Dear Ines,

Fermi–Löwdin orbitals are orthonormal one-electron states made from the occupied states and a set of points in space that you choose, the *descriptors*. The self-interaction correction can be evaluated with such states: it subtracts, orbital by orbital, the energy with which an approximate density functional lets an electron act on itself. The seven problems below build the orbitals, show what the correction depends on, and apply the Fermi orbitals to the electron gas of a model metal line.

**Conventions.** I treat one spin channel and drop its label. It holds $N$ electrons in orthonormal orbitals $\psi_\alpha(\mathbf r)$, each fully occupied. The density matrix and the density are

$$\rho(\mathbf r,\mathbf r')=\sum_{\alpha=1}^{N}\psi_\alpha(\mathbf r)\,\psi_\alpha^*(\mathbf r'),\qquad n(\mathbf r)=\rho(\mathbf r,\mathbf r).$$

For a descriptor $\mathbf a_i$ with $n(\mathbf a_i)>0$, the Fermi orbital is

$$F_i(\mathbf r)=\frac{\rho(\mathbf r,\mathbf a_i)}{\sqrt{n(\mathbf a_i)}} .$$

## Problem 1. One descriptor, one normalised orbital

Show that $F_i$ is normalised, that it lies in the space of occupied states, and that it does not change when the $\psi_\alpha$ are mixed among themselves by a unitary matrix.

**Solution.** Orthonormality of the $\psi_\alpha$ gives

$$\int \rho(\mathbf r_1,\mathbf r)\,\rho(\mathbf r,\mathbf r_2)\,d^3r=\sum_{\alpha\beta}\psi_\alpha(\mathbf r_1)\,\delta_{\alpha\beta}\,\psi_\beta^*(\mathbf r_2)=\rho(\mathbf r_1,\mathbf r_2).$$

Since $\rho(\mathbf r,\mathbf a_i)^*=\rho(\mathbf a_i,\mathbf r)$, it follows that

$$\int|F_i|^2d^3r=\frac{\rho(\mathbf a_i,\mathbf a_i)}{n(\mathbf a_i)}=1 .$$

Written out, the orbital is a combination of occupied states:

$$F_i=\sum_\alpha\psi_\alpha T_{\alpha i},\qquad T_{\alpha i}=\frac{\psi_\alpha^*(\mathbf a_i)}{\sqrt{n(\mathbf a_i)}} .$$

Now replace $\psi_\alpha$ by $\psi'_\alpha=\sum_\beta\psi_\beta W_{\beta\alpha}$ with $WW^\dagger=1$. Then

$$\sum_\alpha\psi'_\alpha(\mathbf r)\psi'^*_\alpha(\mathbf r')=\sum_{\beta\gamma}\psi_\beta(\mathbf r)(WW^\dagger)_{\beta\gamma}\psi^*_\gamma(\mathbf r')=\rho(\mathbf r,\mathbf r').$$

The density matrix is unchanged, and $F_i$ is built from it and the descriptor alone, so $F_i$ is unchanged too.

## Problem 2. What the orbital looks like to an electron

Suppose you find one electron at $\mathbf a$. For a single Slater determinant, by how much does this lower the density of the other same-spin electrons at $\mathbf r$?

**Solution.** The density of ordered pairs in a determinant is

$$P(\mathbf r,\mathbf a)=\tfrac12\sum_{\alpha\beta}\left|\psi_\alpha(\mathbf r)\psi_\beta(\mathbf a)-\psi_\beta(\mathbf r)\psi_\alpha(\mathbf a)\right|^2=n(\mathbf r)\,n(\mathbf a)-|\rho(\mathbf r,\mathbf a)|^2 .$$

Dividing by $n(\mathbf a)$ gives the density of the others, given an electron at $\mathbf a$:

$$\frac{P(\mathbf r,\mathbf a)}{n(\mathbf a)}=n(\mathbf r)+n_x(\mathbf a,\mathbf r),\qquad n_x(\mathbf a,\mathbf r)=-\frac{|\rho(\mathbf r,\mathbf a)|^2}{n(\mathbf a)} .$$

The change $n_x$ is the exchange hole. Comparison with the definition of $F$ gives

$$|F_i(\mathbf r)|^2=-n_x(\mathbf a_i,\mathbf r).$$

The density of the Fermi orbital is therefore the density missing around an electron at the descriptor. By Problem 1 the missing amount is one electron.

## Problem 3. From Fermi orbitals to an orthonormal set

Choose $N$ descriptors. Find the overlaps of the $F_i$, and orthonormalise them without preferring any one of them. When is the result a unitary transform of the occupied orbitals?

**Solution.** The integral of Problem 1 gives

$$S_{ij}=\int F_i^*F_j\,d^3r=\frac{\rho(\mathbf a_i,\mathbf a_j)}{\sqrt{n(\mathbf a_i)\,n(\mathbf a_j)}},\qquad S=T^\dagger T .$$

For any coefficients $c_i$, the norm squared of $\sum_i c_iF_i$ is $c^\dagger Sc\ge0$. Hence $S$ is invertible exactly when the $F_i$ are linearly independent. In that case $S$ has a unique positive inverse square root, and Löwdin's orbitals are

$$\phi_j=\sum_iF_i\,(S^{-1/2})_{ij}=\sum_\alpha\psi_\alpha U_{\alpha j},\qquad U=TS^{-1/2}.$$

The matrix $U$ obeys

$$U^\dagger U=S^{-1/2}\,T^\dagger T\,S^{-1/2}=1 .$$

It is square, because there are as many descriptors as electrons, so $UU^\dagger=1$ as well. The $\phi_j$ are thus a unitary transform of the $\psi_\alpha$, and $\sum_j|\phi_j|^2=n$. The premise to remember is the invertibility of $S$; Problems 5 and 7 test it.

## Problem 4. What the corrected energy depends on

The self-interaction-corrected energy in the Perdew–Zunger form is

$$E=E_{\rm app}-\sum_i\left(U_{\rm H}[n_i]+E_{xc}^{\rm app}[n_i,0]\right),\qquad n_i=|\phi_i|^2,$$

where $U_{\rm H}$ is the Hartree energy, the sum runs over the orbitals of both spins, and $E_{\rm app}$ is fixed by the density matrices.

(a) Show that $E$ with Fermi–Löwdin orbitals is invariant under unitary mixing of the $\psi_\alpha$ at fixed descriptors.

(b) Does the unitarity of $U$ alone suffice for this? Test it on two same-spin electrons in a one-dimensional box $0<x<1$, with $\psi_1=\sqrt2\sin\pi x$ and $\psi_2=\sqrt2\sin2\pi x$. Take a model functional whose one-orbital energy $U_{\rm H}+E_{xc}^{\rm app}$ is $\frac g2\int n_i^2dx$.

**Solution.** (a) At fixed descriptors, $\rho$ determines the $F_i$, these determine $S$, and both determine the $\phi_i$. Every term of $E$ is then a function of the density matrices and the descriptors. Mixing the $\psi_\alpha$ leaves $\rho$ unchanged, so it leaves $E$ unchanged.

(b) No. Any rotation of the two orbitals is unitary:

$$\phi_1=\cos\theta\,\psi_1+\sin\theta\,\psi_2,\qquad \phi_2=-\sin\theta\,\psi_1+\cos\theta\,\psi_2 .$$

The integrals needed are $\int\psi_1^4=\int\psi_2^4=\frac32$, $\int\psi_1^2\psi_2^2=1$ and $\int\psi_1^3\psi_2=\int\psi_1\psi_2^3=0$. They give

$$Q\equiv\sum_i\int n_i^2dx=3(\cos^4\theta+\sin^4\theta)+12\cos^2\theta\sin^2\theta=3+\tfrac32\sin^22\theta .$$

The correction $-\frac g2Q$ changes with $\theta$ although the total density does not. The descriptors remove this freedom by fixing $\theta$:

- **Descriptors $\frac14$ and $\frac34$.** The columns of $T$ are $(1,\pm\sqrt2)/\sqrt3$. The sum of the two Fermi orbitals lies along $\psi_1$ and their difference along $\psi_2$. Löwdin's step rescales sum and difference to equal length, so the orbitals are $(\psi_1\pm\psi_2)/\sqrt2$, and $Q=\frac92$.
- **Descriptors $\frac12$ and $\frac14$.** The columns are $(1,0)$ and $(1,\sqrt2)/\sqrt3$, two unit vectors at an angle $\beta$ with $\cos\beta=1/\sqrt3$. The same rescaling puts the orbitals at $\beta/2\mp45^\circ$. Hence $2\theta=\beta-90^\circ$, $\sin^22\theta=\cos^2\beta=\frac13$, and $Q=\frac72$.

The energy is invariant at fixed descriptors and differs between these two choices of descriptors.

## Problem 5. A small piece of electron gas

Put seven same-spin electrons in a periodic cube of edge $L$ and volume $V=L^3$. They fill the plane waves $V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ with $\mathbf k=2\pi\mathbf m/L$, where $\mathbf m$ is $0$ or one of the six vectors $\pm\mathbf e_1,\pm\mathbf e_2,\pm\mathbf e_3$. Compare two rows of descriptors, $j=0,\dots,6$:

$$\mathbf a_j=\frac{jL}{7}(1,2,3)\qquad\text{and}\qquad \mathbf a_j=\frac{jL}{7}(1,1,1).$$

Where the orbitals exist, find the correction for the one-orbital energy $\frac g2\int n_i^2d^3r$.

**Solution.** The density is $n=7/V$, and Problem 3 gives

$$S_{jl}=\frac17\sum_{\mathbf k}e^{i\mathbf k\cdot(\mathbf a_j-\mathbf a_l)} .$$

*First row.* The products $\mathbf m\cdot(1,2,3)$ are $0,\pm1,\pm2,\pm3$. These are seven different remainders modulo 7, so the sum vanishes for $j\neq l$ and $S=1$. The Fermi orbitals are already orthonormal, and $\phi_j=F_j$.

*Second row.* The products are $0$ once, $+1$ three times and $-1$ three times. With three different phases, $S$ has rank three; its eigenvalues are $1,3,3$ and four zeros. Four independent combinations of the $F_j$ vanish, and $S^{-1/2}$ does not exist.

For the first row, $F_j^2$ is a sum of waves labelled by $\mathbf s=\mathbf m_1+\mathbf m_2$. The number of ordered pairs that give each $\mathbf s$ is:

| $\mathbf s$ | number of such vectors | pairs for each |
|---|---|---|
| $0$ | 1 | 7 |
| $\pm\mathbf e_i$ | 6 | 2 |
| $\pm2\mathbf e_i$ | 6 | 1 |
| $\pm\mathbf e_i\pm\mathbf e_j$, $i\ne j$ | 12 | 2 |

The integral of $|F_j|^4$ collects the squares of these pair numbers:

$$\int|F_j|^4d^3r=\frac{C}{49\,V},\qquad C=7^2+6\cdot2^2+6\cdot1^2+12\cdot2^2 .$$

Here $C$ = 127. A plane wave has $\int n_i^2d^3r=1/V$, so the correction with Fermi–Löwdin orbitals is 2.59 times the correction with plane waves, at the same density matrix.

## Problem 6. The Fermi orbital in a metal

Let the cube grow at fixed density until the filled waves form a sphere $k<k_F$. Find $F$, the radius of its first node, the share of the exchange hole inside that node, and the exchange energy per electron. As a model metal line take a uniform, unpolarised gas at zero temperature with an assumed total electron density of 8 × 10²² cm$^{-3}$.

**Solution.** With $x=k_F|\mathbf r-\mathbf a|$ and $j_1(x)=\sin x/x^2-\cos x/x$, the sum over waves becomes

$$\rho(\mathbf r,\mathbf a)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot(\mathbf r-\mathbf a)}=\frac{k_F^3}{2\pi^2}\,\frac{j_1(x)}{x} .$$

Since $j_1(x)/x\to\frac13$ for $x\to0$, the density of one spin is $n=k_F^3/6\pi^2$, and

$$F(\mathbf r)=\sqrt n\;\frac{3\,j_1(x)}{x} .$$

The hole charge in a shell is $|F|^2\,4\pi r^2dr=\frac6\pi j_1^2(x)\,dx$, with $r=|\mathbf r-\mathbf a|$. Problem 1 makes its integral equal to one, so $\int_0^\infty j_1^2dx=\pi/6$.

The amplitude $F/\sqrt n$ is compared here with the share of the exchange hole enclosed within the same distance, both as functions of $x$ and so valid for any density. At the first node, $x$ = 4.49, the enclosed share has reached 79.0 %. The rest lies in the oscillating tail, and the share levels off briefly at each node as it climbs slowly towards one.

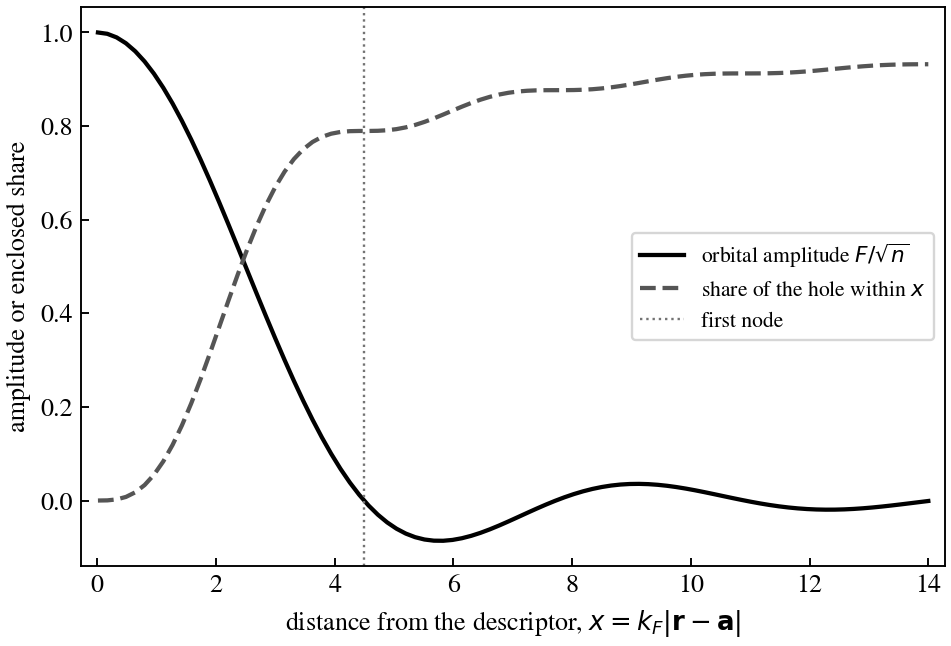

The exchange energy per electron is half the Coulomb energy between the electron and its hole. It needs $\int_0^\infty j_1^2\,dx/x$. With $j_0=\sin x/x$, the relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ give

$$\frac{d}{dx}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{x}\quad\Rightarrow\quad\int_0^\infty\frac{j_1^2}{x}\,dx=\frac14 .$$

Therefore

$$\varepsilon_x=-\frac12\,\frac{e^2k_F}{4\pi\varepsilon_0}\,\frac6\pi\,\frac14=-\frac{3e^2k_F}{16\pi^2\varepsilon_0} .$$

The first node is the smallest positive root of $\tan x=x$, which is $x_1$ = 4.493. Each spin holds half the electrons, and the model metal has:

| Quantity | Value |
|---|---|
| $k_F$ | 13.3 nm$^{-1}$ |
| node radius $x_1/k_F$ | 0.337 nm |
| share of the hole inside the node | 79.0 % |
| $\varepsilon_x$ | −4.58 eV |

## Problem 7. Descriptors on a lattice in the metal

Place one descriptor per same-spin electron on a simple cubic lattice in the infinite gas. Find the lattice constant and the overlap of nearest neighbours for the model metal. Can the Fermi orbitals be orthonormalised into a complete occupied set?

**Solution.** One descriptor per electron means a lattice constant $d=n^{-1/3}$, which is 0.292 nm here. From Problems 3 and 6, two orbitals a distance $R$ apart overlap by

$$S(R)=\frac{3\,j_1(k_FR)}{k_FR} .$$

For nearest neighbours $k_Fd=(6\pi^2)^{1/3}$, whatever the density, and $S(d)$ = 0.109.

This pair overlap does not decide the question; the whole lattice does. A combination $\sum_{\mathbf R}c_{\mathbf R}F_{\mathbf R}$ has norm squared

$$\frac1n\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,|\hat c(\mathbf k)|^2,\qquad \hat c(\mathbf k)=\sum_{\mathbf R}c_{\mathbf R}\,e^{-i\mathbf k\cdot\mathbf R} .$$

The function $\hat c$ repeats with the reciprocal lattice, so its values in the cube $|k_x|,|k_y|,|k_z|<\pi/d$ fix it everywhere. Cube and Fermi sphere have the same volume, $(2\pi)^3n$, but different shapes. In units of $\pi/d$ the cube has half-edge 1 and the sphere has radius

$$\kappa=(6/\pi)^{1/3},\qquad 1<\kappa<\sqrt2 .$$

The corners of the cube therefore stick out of the sphere. A point there is at least as close to the origin as any of its reciprocal-lattice copies, so its copies lie outside the sphere as well. Choose $\hat c$ non-zero in the corners alone: the norm of the combination is zero although the coefficients are not.

The share of such modes is the share of the cube outside the sphere. Equal volumes make it equal to the part of the sphere outside the cube, which consists of six caps of height $\kappa-1$. They do not overlap, because $\kappa<\sqrt2$. With the cap volume $\frac\pi3(\kappa-1)^2(2\kappa+1)$ and the cube volume 8,

$$f_0=\frac\pi4(\kappa-1)^2(2\kappa+1) .$$

This is 15.8 % of all modes, independent of the density. On this lattice $S$ is not invertible, $S^{-1/2}$ does not exist, and the Fermi orbitals miss part of the occupied space.

For your metal line, each Fermi orbital by itself remains normalised and maps the exchange hole around its descriptor. The invariant corrected energy of Problem 4 requires one thing more: descriptors whose overlap matrix can be inverted, as in the first row of Problem 5 and unlike the cubic lattice here.